\section*{Relaxation of mean film stress by a compliant substrate}

A film that does not fit its substrate is strained elastically by the bond between them. On a rigid substrate the film takes up the whole mismatch. A substrate that can stretch and bend takes up part of it, and the mean film stress is then smaller in magnitude. This elastic reduction is what \emph{relaxation} means below.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[(P1)] The plate consists of two perfectly bonded layers of uniform thickness. The coordinates $x$ and $y$ lie in the interface, the substrate (index $s$) fills $-h_s\le z\le 0$, and the film (index $f$) fills $0\le z\le h_f$.
\item[(P2)] Each layer is homogeneous, isotropic and linearly elastic, with Young's modulus $E_i>0$ and Poisson's ratio $-1<\nu_i<1/2$. Strains and rotations are small, and the strain is taken to be linear in the displacement gradients.
\item[(P3)] Strain is measured from the flat, stress-free state of the substrate. The stress-free strain of the film is uniform and equals $-e$ in every in-plane direction. The constant $e\neq 0$ is the mismatch strain. Tensile stress is positive, so $e>0$ describes a film that must be stretched to fit.
\item[(P4)] The plate is free. There is no body force, the two faces carry no traction, and the edges carry no resultant force or moment per unit length.
\item[(P5)] The plate is wide compared with its thickness, and we describe its interior. There the stress is taken to be independent of $x$ and $y$ and unchanged by rotation about the $z$ axis. The edge conditions are imposed on the resultants, not point by point.
\end{enumerate}

\subsection*{Step 1. The state of stress}

\begin{quote}
\textbf{Predict.} Which of the six stress components survive (P4) and (P5), and which modulus links them to the strain?
\end{quote}

With no dependence on $x$ and $y$, the equilibrium equations reduce to $\partial\sigma_{xz}/\partial z=\partial\sigma_{yz}/\partial z=\partial\sigma_{zz}/\partial z=0$. These three components vanish on the faces and are continuous across the interface, so they vanish throughout. Rotational symmetry gives $\sigma_{xy}=0$ and $\sigma_{xx}=\sigma_{yy}=\sigma(z)$.

By Hooke's law the elastic in-plane strain is $(\sigma_{xx}-\nu_i\sigma_{yy})/E_i=(1-\nu_i)\sigma/E_i$. The ratio of stress to elastic strain is therefore the biaxial modulus
\begin{equation}
M_i=\frac{E_i}{1-\nu_i},\qquad i=f,s.
\label{eq:biaxial}
\end{equation}
The elastic strain is the total in-plane strain $\varepsilon(z)$ minus the stress-free strain. It equals $\varepsilon$ in the substrate and $\varepsilon+e$ in the film. A rigid substrate enforces $\varepsilon=0$, which gives the reference film stress $M_f e$.

\subsection*{Step 2. The strain through the thickness}

\begin{quote}
\textbf{Predict.} The strains must derive from a continuous displacement. How many unknown constants does this leave in $\varepsilon(z)$?
\end{quote}

Within each layer the strains obey the compatibility condition
\begin{equation}
\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}
=2\,\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}.
\label{eq:compat}
\end{equation}
No strain component depends on $x$, so Eq.~\eqref{eq:compat} becomes $d^2\varepsilon/dz^2=0$. Thus $\varepsilon=\varepsilon_0-\kappa z$ in each layer. Apart from a rigid motion, the corresponding displacement is
\begin{equation}
\begin{aligned}
u_x&=(\varepsilon_0-\kappa z)\,x,\qquad u_y=(\varepsilon_0-\kappa z)\,y,\\
u_z&=\tfrac12\kappa\,(x^2+y^2)+\int_0^z\varepsilon_{zz}(z')\,dz'.
\end{aligned}
\label{eq:disp}
\end{equation}
Its shear strains vanish as Step 1 requires; for example, $\partial u_x/\partial z+\partial u_z/\partial x=-\kappa x+\kappa x=0$.

At $z=0$ the two layers must have the same displacement. A rigid motion changes neither the stretch $\varepsilon_0$ nor the quadratic term in $u_z$, so both layers share the same $\varepsilon_0$ and the same $\kappa$. Two unknowns remain: the interface strain $\varepsilon_0$ and the curvature $\kappa$. By Eq.~\eqref{eq:disp}, $\kappa>0$ puts the film on the concave side. The stress is
\begin{equation}
\sigma(z)=
\begin{cases}
M_s(\varepsilon_0-\kappa z), & -h_s\le z<0,\\
M_f(e+\varepsilon_0-\kappa z), & 0<z\le h_f.
\end{cases}
\label{eq:stress}
\end{equation}

\subsection*{Step 3. Force and moment balance}

\begin{quote}
\textbf{Predict.} Two unknowns need two equations. Which part of the premises has not yet been used?
\end{quote}

The edge conditions of (P4) remain. They require $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$, with both integrals taken from $-h_s$ to $h_f$. Inserting Eq.~\eqref{eq:stress} and integrating layer by layer gives, for the force,
\begin{equation}
(M_sh_s+M_fh_f)\,\varepsilon_0+\tfrac12(M_sh_s^2-M_fh_f^2)\,\kappa+M_fh_f\,e=0,
\label{eq:force}
\end{equation}
and for the moment,
\begin{equation}
-\tfrac12(M_sh_s^2-M_fh_f^2)\,\varepsilon_0-\tfrac13(M_sh_s^3+M_fh_f^3)\,\kappa+\tfrac12M_fh_f^2\,e=0.
\label{eq:moment}
\end{equation}
Define the thickness ratio, the modulus ratio and the scaled curvature by
\begin{equation}
h=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s},\qquad k=\kappa h_s.
\label{eq:ratios}
\end{equation}
Dividing Eq.~\eqref{eq:force} by $M_sh_s$ and Eq.~\eqref{eq:moment} by $-M_sh_s^2$ yields
\begin{equation}
\begin{aligned}
(1+hm)\,\varepsilon_0+\tfrac12(1-h^2m)\,k&=-hm\,e,\\
\tfrac12(1-h^2m)\,\varepsilon_0+\tfrac13(1+h^3m)\,k&=\tfrac12h^2m\,e.
\end{aligned}
\label{eq:system}
\end{equation}

\subsection*{Step 4. Interface strain and curvature}

\begin{quote}
\textbf{Predict.} For $e>0$ the stretched film pulls on the substrate. What signs do you expect for $\varepsilon_0$ and $\kappa$?
\end{quote}

The determinant of the system \eqref{eq:system} is
\begin{equation}
\tfrac13(1+hm)(1+h^3m)-\tfrac14(1-h^2m)^2=\frac{\Delta}{12}.
\label{eq:det}
\end{equation}
Multiplying out gives $\Delta=4(1+hm+h^3m+h^4m^2)-3(1-2h^2m+h^4m^2)$, that is,
\begin{equation}
\Delta=1+4hm+6h^2m+4h^3m+h^4m^2.
\label{eq:Delta}
\end{equation}
Every term is positive, so the solution exists and is unique. Cramer's rule gives
\begin{equation}
\begin{aligned}
\varepsilon_0&=\frac{12}{\Delta}\Big[-\tfrac13hm(1+h^3m)-\tfrac14h^2m(1-h^2m)\Big]e\\
&=-\frac{hm\,(4+3h+h^3m)}{\Delta}\,e
\end{aligned}
\label{eq:eps}
\end{equation}
and
\begin{equation}
\begin{aligned}
k&=\frac{12}{\Delta}\Big[\tfrac12h^2m(1+hm)+\tfrac12hm(1-h^2m)\Big]e\\
&=\frac{6hm\,(1+h)}{\Delta}\,e.
\end{aligned}
\label{eq:k}
\end{equation}
For $e>0$ we find $\varepsilon_0<0$ and $\kappa>0$: the interface contracts, and the plate curls with the film on its concave side.

\subsection*{Step 5. The mean film stress}

\begin{quote}
\textbf{Predict.} At what height in the film does the local stress equal its mean? Evaluate the stress there before reading on.
\end{quote}

The stress is linear in $z$, so its mean is its value at the mid-plane of the film, $z=h_f/2$:
\begin{equation}
\bar\sigma_f=\frac{1}{h_f}\int_0^{h_f}\sigma\,dz=M_f\Big(e+\varepsilon_0-\tfrac12kh\Big).
\label{eq:meandef}
\end{equation}
Insert Eqs.~\eqref{eq:eps} and \eqref{eq:k} and take out the factor $e/\Delta$. What remains in the bracket is
\begin{equation}
\Delta-(4hm+3h^2m+h^4m^2)-(3h^2m+3h^3m)=1+h^3m,
\label{eq:cancel}
\end{equation}
because the terms in $hm$, $h^2m$ and $h^4m^2$ cancel. Under (P1) to (P5), for any positive $h$ and $m$, the mean film stress is therefore
\begin{equation}
\boxed{\;\bar\sigma_f=M_f e\,\frac{1+h^3m}{1+4hm+6h^2m+4h^3m+h^4m^2}\;}
\label{eq:result}
\end{equation}
We call $r=\bar\sigma_f/(M_fe)=(1+h^3m)/\Delta$ the retained fraction. It is fixed by the two ratios $h$ and $m$ and is independent of $e$.

\subsection*{Step 6. Where the mismatch goes}

\begin{quote}
\textbf{Predict.} Suppose that edge moments hold the plate flat but leave it free to stretch. Is the film stress larger or smaller in magnitude than in the free plate?
\end{quote}

The mean total strains of the layers are $\bar\varepsilon_f=\varepsilon_0-\kappa h_f/2$ and $\bar\varepsilon_s=\varepsilon_0+\kappa h_s/2$. They differ by $\bar\varepsilon_s-\bar\varepsilon_f=k(1+h)/2$. Since $\bar\sigma_f/M_f=e+\bar\varepsilon_f$, the mismatch splits into three parts:
\begin{equation}
e=\frac{\bar\sigma_f}{M_f}+(-\bar\varepsilon_s)+\tfrac12k(1+h).
\label{eq:split}
\end{equation}
These are the mean elastic strain of the film, the part taken up by the mean strain of the substrate, and the part taken up by bending. The first is $re$. The force balance $M_sh_s\bar\varepsilon_s=-\bar\sigma_fh_f$ makes the second $hm\,re$. The third follows from Eq.~\eqref{eq:k} with $1/\Delta=r/(1+h^3m)$. Dividing Eq.~\eqref{eq:split} by $e$ gives
\begin{equation}
1=r+hm\,r+\frac{3hm(1+h)^2}{1+h^3m}\,r.
\label{eq:shares}
\end{equation}

In the plate held flat, the condition $k=0$ replaces the moment balance, while the force balance still holds. The bending part drops out of Eq.~\eqref{eq:split}, and the retained fraction becomes $1/(1+hm)$. All three terms of Eq.~\eqref{eq:shares} are positive, so
\begin{equation}
0<r<\frac{1}{1+hm}<1.
\label{eq:bounds}
\end{equation}
The mean film stress thus keeps the sign of $e$. It is smaller in magnitude in the free plate than in the flat one, and smaller in the flat one than on a rigid substrate.

\subsection*{Step 7. The thin film}

\begin{quote}
\textbf{Predict.} Is $h\ll1$ enough to make $r$ close to 1?
\end{quote}

Subtracting $r$ from 1 gives the fraction of the stress that is relaxed:
\begin{equation}
1-r=4hm\;\frac{1+\tfrac32h+\tfrac34h^2+\tfrac14h^3m}{\Delta}.
\label{eq:relaxed}
\end{equation}
The quotient on the right tends to 1 when $h$ and $hm$ both tend to zero. To leading order, then,
\begin{equation}
\bar\sigma_f\simeq M_fe\,(1-4hm),\qquad h\ll1,\quad hm\ll1.
\label{eq:linear}
\end{equation}
The second condition concerns $hm=M_fh_f/(M_sh_s)$, the ratio of the stretching stiffnesses of the layers. It does not follow from the first, because $m$ may be large. If $h\to0$ with $hm$ held fixed, the terms $h^2m$, $h^3m$ and $h^4m^2$ vanish, and Eq.~\eqref{eq:result} gives
\begin{equation}
\bar\sigma_f\simeq\frac{M_fe}{1+4hm},\qquad h\to0\ \text{at fixed}\ hm.
\label{eq:thin}
\end{equation}
In this limit a film with $hm=1/4$ loses half its stress, however thin it is. The ratio of the stress in Eq.~\eqref{eq:linear} to that in Eq.~\eqref{eq:thin} is $(1-4hm)(1+4hm)=1-16(hm)^2$.

\begin{quote}
\textbf{Predict.} Holding the plate flat gives $1+hm$ in the denominator. Why does the free plate have the coefficient 4?
\end{quote}

In the thin-film limit the film carries a force $P=\bar\sigma_fh_f$ per unit length, acting at $z=0$. The substrate must carry the force $-P$ with zero moment about that plane. The linear stress profile that meets both conditions is
\begin{equation}
\sigma(z)=-\frac{P}{h_s}\Big(4+\frac{6z}{h_s}\Big),\qquad -h_s\le z<0.
\label{eq:profile}
\end{equation}
At the interface this is $-4P/h_s$, made up of the mean stress $-P/h_s$ and a bending stress $-3P/h_s$. Hence $\varepsilon_0=-4P/(M_sh_s)=-4hm\,\bar\sigma_f/M_f$, and $\bar\sigma_f=M_f(e+\varepsilon_0)$ returns Eq.~\eqref{eq:thin}. One part of the coefficient 4 comes from stretching and three parts come from bending.

\subsection*{Step 8. A model of an oxide film on a polymer foil}

Take a model of indium tin oxide on polyethylene terephthalate foil that obeys (P1) to (P5), with $h_f=200$~nm and $h_s=50~\mu$m. The assumed elastic constants are $E_f=120$~GPa and $\nu_f=0.25$ for the film, and $E_s=4$~GPa and $\nu_s=0.4$ for the foil. The assumed mismatch is compressive, $e=-0.10\,\%$. The results belong to this model and are not measured properties of the two materials.

Equation~\eqref{eq:biaxial} gives $M_f=160$~GPa and $M_s=6.67$~GPa. The ratios are $m=24$ and $h=0.40\,\%$, so $hm=0.096$.

\begin{quote}
\textbf{Predict.} The film has less than one hundredth of the thickness of the foil. Does it lose more or less than a quarter of its rigid-substrate stress?
\end{quote}

It loses more. Equation~\eqref{eq:Delta} gives $\Delta=1.386$, so $r=0.721$, and $27.9\,\%$ of the stress is relaxed. The expressions derived above give the following mean film stresses.

\begin{center}
\begin{tabular}{llr}
\hline
Case & Retained fraction & $\bar\sigma_f$ (MPa)\\
\hline
Rigid substrate & $1$ & $-160.0$\\
Plate held flat & $1/(1+hm)$ & $-146.0$\\
Free plate, Eq.~\eqref{eq:result} & $(1+h^3m)/\Delta$ & $-115.4$\\
Thin-film limit, Eq.~\eqref{eq:thin} & $1/(1+4hm)$ & $-115.6$\\
Linear form, Eq.~\eqref{eq:linear} & $1-4hm$ & $-98.6$\\
\hline
\end{tabular}
\end{center}

The thin-film limit exceeds the free-plate stress in magnitude by $0.17\,\%$, whereas the linear form falls short of it by $14.6\,\%$.

Equation~\eqref{eq:k} gives $\kappa=-8.34~\mathrm{m}^{-1}$, a radius of curvature of $120$~mm with the film on the convex side. For a disc of radius $a=1$~mm, Eq.~\eqref{eq:disp} gives a rim slope of magnitude $|\kappa|a=8.34$~mrad. The quadratic contribution of this slope to the radial strain, $\kappa^2a^2/2$, which (P2) omits, is $3.5\,\%$ of $|e|$.

By Eq.~\eqref{eq:shares}, $72.1\,\%$ of the mismatch remains as mean elastic strain in the film, $6.9\,\%$ is taken up by stretching of the foil, and $20.9\,\%$ is taken up by bending.

The plot below shows the retained fraction against $hm$ as the film thickness varies at fixed $m=24$, with the oxide film of this model marked at $hm=0.096$. The free plate always retains less stress than the plate held flat, and the thin-film limit stays close to the free-plate curve. The linear form follows that curve only while $4hm\ll1$ and falls to zero at $hm=1/4$, where it is cut off and where the free plate still retains about half of the rigid-substrate stress.

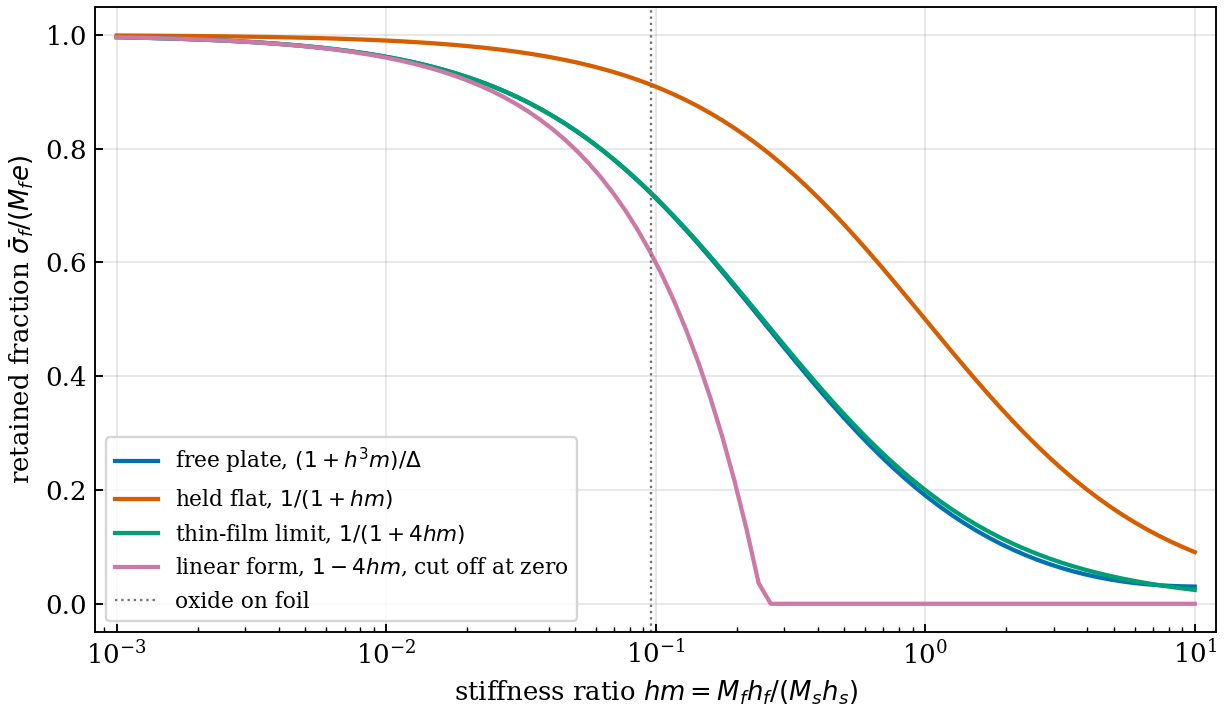

